# Momentum transfer and characteristic angle for fast electrons

## Question

An electron of kinetic energy $T=$ 100 keV passes through silicon and leaves it with the energy loss $E=$ 99 eV, the value set here for the Si L$_{2,3}$ edge. It is deflected by the angle $\theta$.

For $E\ll T$ and $\theta\ll1$, show that the wavevector $\mathbf q$ transferred to the target obeys

$$q^2=k_0^2\left(\theta^2+\theta_E^2\right),\qquad \theta_E=\frac{E}{\gamma m v^2}=\frac{E\,(T+mc^2)}{T\,(T+2mc^2)},\qquad q_{\min}=\frac{E}{\hbar v},$$

and that $q_{\min}$ exceeds the wavenumber $E/(\hbar c)$ of a photon of energy $E$ in vacuum.

(a) Use the conservation laws. (b) Use the field of a moving charge. (c) State what each route assumes. (d) Evaluate the result.

**Conventions.** The rest mass of the electron is $m$, its charge is $-e$, and its speed before the loss is $v$. The Lorentz factor is $\gamma=(1-v^2/c^2)^{-1/2}$. The wavevectors before and after the loss are $\mathbf k_0$ and $\mathbf k_1$, and $\mathbf q=\mathbf k_0-\mathbf k_1$, so the target gains the momentum $\hbar\mathbf q$. The $z$ axis lies along $\mathbf k_0$. Angles are in radians unless mrad is written.

## (a) First derivation: conservation of energy and momentum

**Step 1: the scattering triangle.** The components of $\mathbf q$ along and across the beam have the magnitudes $|k_0-k_1\cos\theta|$ and $k_1\sin\theta$. The sum of their squares is

$$q^2=k_0^2+k_1^2-2k_0k_1\cos\theta=(k_0-k_1)^2+4k_0k_1\sin^2\frac{\theta}{2}. \tag{1}$$

For fixed $E$ both lengths $k_0$ and $k_1$ are fixed. The last term of (1) is never negative and vanishes at $\theta=0$, so

$$q_{\min}=k_0-k_1. \tag{2}$$

**Step 2: the lengths of the wavevectors.** Let $W=T+mc^2$ be the total energy before the loss. The relativistic energy-momentum relation gives

$$(\hbar c k_0)^2=W^2-m^2c^4=T(T+2mc^2),\qquad (\hbar c k_1)^2=(W-E)^2-m^2c^4. \tag{3}$$

Subtraction cancels the term $m^2c^4$:

$$k_0^2-k_1^2=\frac{E(2W-E)}{(\hbar c)^2}. \tag{4}$$

Division by $k_0+k_1$ yields

$$k_0-k_1=\frac{E(2W-E)}{(\hbar c)^2(k_0+k_1)}. \tag{5}$$

**Step 3: small loss.** From (3) and (4),

$$\frac{k_0^2-k_1^2}{k_0^2}<\frac{2EW}{T(T+2mc^2)}=\frac{2E}{T}\,\frac{T+mc^2}{T+2mc^2}<\frac{2E}{T}.$$

Thus $k_1/k_0$ tends to 1 as $E/T$ tends to 0. Since $W>T$, the ratio $E/W$ also tends to 0. To first order in $E$, (5) becomes

$$k_0-k_1=\frac{EW}{(\hbar c)^2k_0}. \tag{6}$$

The speed of a relativistic particle is $v=c^2\hbar k_0/W$. Inserting it in (6) gives

$$q_{\min}=\frac{E}{\hbar v}. \tag{7}$$

**Step 4: the characteristic angle.** Define $\theta_E=q_{\min}/k_0$. Equations (6) and (3) give

$$\theta_E=\frac{EW}{(\hbar c k_0)^2}=\frac{E(T+mc^2)}{T(T+2mc^2)}. \tag{8}$$

Equation (7) and $\hbar k_0=\gamma mv$ give the other form, $\theta_E=E/(\hbar k_0v)=E/(\gamma mv^2)$.

**Step 5: small angle.** For $\theta\ll1$ and $E\ll T$, the last term of (1) becomes $4k_0k_1\sin^2(\theta/2)\to k_0^2\theta^2$. The first term is $k_0^2\theta_E^2$. Hence

$$q^2=k_0^2(\theta^2+\theta_E^2).$$

**Step 6: comparison with the photon.** This step needs no expansion in $E/T$. Because $m>0$, equations (3) imply $\hbar ck_0<W$ and $\hbar ck_1<W-E$, so $\hbar c(k_0+k_1)<2W-E$. Equation (5) then gives, for $0<E\le T$,

$$k_0-k_1>\frac{E}{\hbar c}. \tag{9}$$

The electron therefore transfers more momentum than a vacuum photon of energy $E$ carries, even at $\theta=0$.

## (b) Second derivation: spectrum of the field of a moving charge

Here the fast electron is a point charge on the straight path $z=vt$, $x=y=0$. Its field perturbs the target, and the wavevector is read from the part of the field that excites the energy $E$.

**Step 1: the potential at one transverse wavevector.** In the Coulomb gauge the scalar potential $\varphi$ obeys the Poisson equation at each instant, for any $v<c$. Let $s=z-vt$, and let $\boldsymbol\rho$ be the position across the beam. Expand $\varphi$ in waves $e^{i\mathbf q_\perp\cdot\boldsymbol\rho}$ with amplitudes $\varphi(q_\perp,s)$. For the charge $-e$ the Poisson equation becomes

$$\left(\frac{d^2}{ds^2}-q_\perp^2\right)\varphi(q_\perp,s)=\frac{e}{\varepsilon_0}\,\delta(s).$$

The solution that vanishes at large $|s|$ is

$$\varphi(q_\perp,s)=-\frac{e}{2\varepsilon_0q_\perp}\,e^{-q_\perp|s|}. \tag{10}$$

Away from $s=0$ its second derivative equals $q_\perp^2\varphi$. At $s=0$ its slope rises from $-e/(2\varepsilon_0)$ to $+e/(2\varepsilon_0)$, which is the jump $e/\varepsilon_0$ required by the delta function.

**Step 2: the part that excites the energy $E$.** In first-order time-dependent perturbation theory, the amplitude for raising the target energy by $E=\hbar\omega$ contains the time integral of the perturbation multiplied by $e^{i\omega t}$. With $t=(z-s)/v$,

$$\int_{-\infty}^{\infty}\!dt\,e^{i\omega t}\varphi(q_\perp,z-vt)
=-\frac{e\,e^{i\omega z/v}}{2\varepsilon_0q_\perp v}\int_{-\infty}^{\infty}\!ds\,e^{-i\omega s/v}e^{-q_\perp|s|}.$$

The remaining integral is $2q_\perp/(q_\perp^2+\omega^2/v^2)$. The result is

$$-\frac{e}{\varepsilon_0v}\,\frac{e^{i\omega z/v}}{q_\perp^2+\omega^2/v^2}. \tag{11}$$

**Step 3: reading off the wavevector.** Together with the transverse wave, the target is driven by the factor $e^{i(\mathbf q_\perp\cdot\boldsymbol\rho+\omega z/v)}$. This factor transfers the momentum $\hbar\mathbf q$ with

$$q_z=\frac{\omega}{v}=\frac{E}{\hbar v},\qquad q^2=q_\perp^2+\left(\frac{E}{\hbar v}\right)^2. \tag{12}$$

The denominator in (11) is this same $q^2$. The vector potential that accompanies the charge also depends on $z$ and $t$ through $z-vt$. Its component at $\omega$ therefore has the same factor $e^{i\omega z/v}$ and leaves (12) unchanged.

The smallest $q$ occurs at $q_\perp=0$ and equals $E/(\hbar v)$. Since $v<c$, it exceeds $E/(\hbar c)$.

**Step 4: from transverse wavevector to angle.** The momentum gained by the target is lost by the fast electron. After the loss the electron has the transverse momentum $\hbar q_\perp$ in magnitude and the longitudinal momentum $\hbar(k_0-q_z)$, so

$$\tan\theta=\frac{q_\perp}{k_0-q_z}. \tag{13}$$

With $\hbar k_0=\gamma mv$, the ratio $q_z/k_0$ is $E/(\gamma mv^2)$, which is $\theta_E$. To express it through $T$, use $\gamma=1+T/(mc^2)$ and $v^2=c^2(1-1/\gamma^2)$:

$$\gamma mv^2=mc^2\,\frac{(\gamma-1)(\gamma+1)}{\gamma}=\frac{T(T+2mc^2)}{T+mc^2}. \tag{14}$$

The right side is larger than $T$, so $\theta_E<E/T\ll1$. For small $\theta$, (13) then reduces to $q_\perp=k_0\theta$, and (12) becomes

$$q^2=k_0^2\theta^2+k_0^2\theta_E^2=k_0^2(\theta^2+\theta_E^2).$$

## (c) What each route assumes

| Point | Route (a) | Route (b) |
|---|---|---|
| Fast electron | free particle with definite momentum before and after the loss | classical point charge with constant velocity while its field is calculated |
| Target | takes up the energy $E$ and the momentum $\hbar\mathbf q$; no model of the interaction | responds to first order in the field of the charge |
| Source of $q_z=E/(\hbar v)$ | energy-momentum relation, to first order in $E$ | dependence of the field on $z-vt$ |
| Use of $E\ll T$ | expansion of $k_0-k_1$, and $k_1\to k_0$ in the angular term | constant velocity, and $k_0-q_z\to k_0$ in the angle |
| Use of $\theta\ll1$ | $2\sin(\theta/2)\to\theta$ | straight path, and $\tan\theta\to\theta$ |
| Photon comparison | $m>0$ and $0<E\le T$ | $v<c$ at constant velocity |

Both routes use special relativity and momentum conservation. Route (a) needs no Coulomb law and no perturbation theory. Route (b) obtains the longitudinal wavevector without the energy-momentum relation of the scattered electron. Neither route uses a property of silicon other than the set value of $E$.

## (d) Evaluation

**Beam.** Equation (3) gives $k_0=$ 1697 nm$^{-1}$, and $v=c^2\hbar k_0/W$ gives $v/c=$ 0.548.

**Characteristic angle.** Equation (14) gives $\gamma mv^2=$ 184 keV. Hence

$$\theta_E=\frac{E}{\gamma mv^2}=\text{0.539 mrad}.$$

**Smallest momentum transfer.** The electron and the photon give

$$q_{\min}=\frac{E}{\hbar v}=\text{0.915 nm}^{-1},\qquad \frac{E}{\hbar c}=\text{0.502 nm}^{-1}.$$

Their ratio is $c/v=$ 1.82.

**Check against the triangle.** The second column below uses (1) and (3) without expansion. The third uses $k_0\sqrt{\theta^2+\theta_E^2}$.

| $\theta$ (mrad) | $q$ from the triangle (nm$^{-1}$) | $q$ from the result (nm$^{-1}$) |
|---|---|---|
| 0 | 0.91532 | 0.91515 |
| 1 | 1.9282 | 1.9285 |
| 5 | 8.5344 | 8.5367 |
| 20 | 33.953 | 33.962 |

In each row the two values differ by less than $10^{-3}$ of their size.

**Meaning of $\theta_E$.** At $\theta=\theta_E$ the terms $k_0^2\theta^2$ and $k_0^2\theta_E^2$ are equal. There $q=\sqrt2\,q_{\min}=$ 1.29 nm$^{-1}$. For $\theta<\theta_E$ the longitudinal part of $\mathbf q$ is the larger one, and for $\theta>\theta_E$ the transverse part is.

The wavenumber $q=k_0\sqrt{\theta^2+\theta_E^2}$ is plotted against the scattering angle for $T=$ 100 keV and $E=$ 99 eV, together with its transverse part $k_0\theta$ and its longitudinal part $q_{\min}$. It starts at $q_{\min}$, above the photon wavenumber, and approaches the line $k_0\theta$ at angles beyond $\theta_E$. The two parts cross at $\theta_E$.

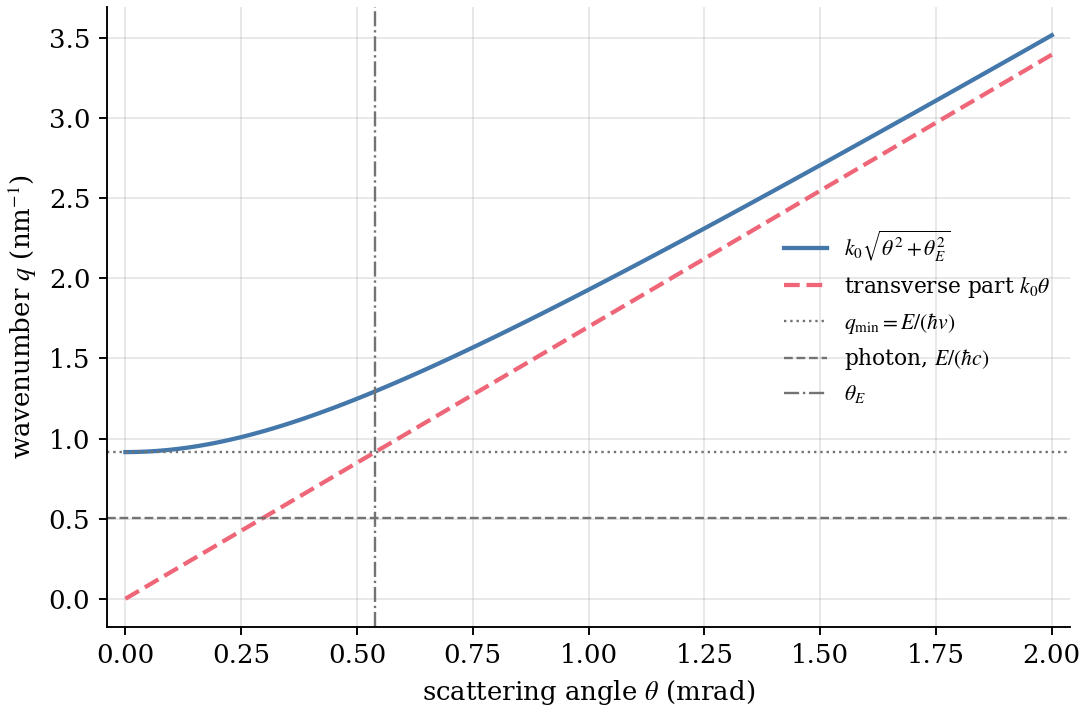

**Limits and a wrong answer to watch for.** Equation (8) can be written as

$$\theta_E=\frac{E}{T}\,\frac{T+mc^2}{T+2mc^2}.$$

The second fraction lies between $1/2$ and 1, so $E/(2T)<\theta_E<E/T$. The lower bound is approached for $T\ll mc^2$ and the upper one for $T\gg mc^2$, with $E\ll T$ in both cases. An answer of $E/(2T)=$ 0.495 mrad comes from the nonrelativistic relation $mv^2=2T$. It is smaller than the relativistic result by the factor $(T+2mc^2)/(2T+2mc^2)=$ 0.918.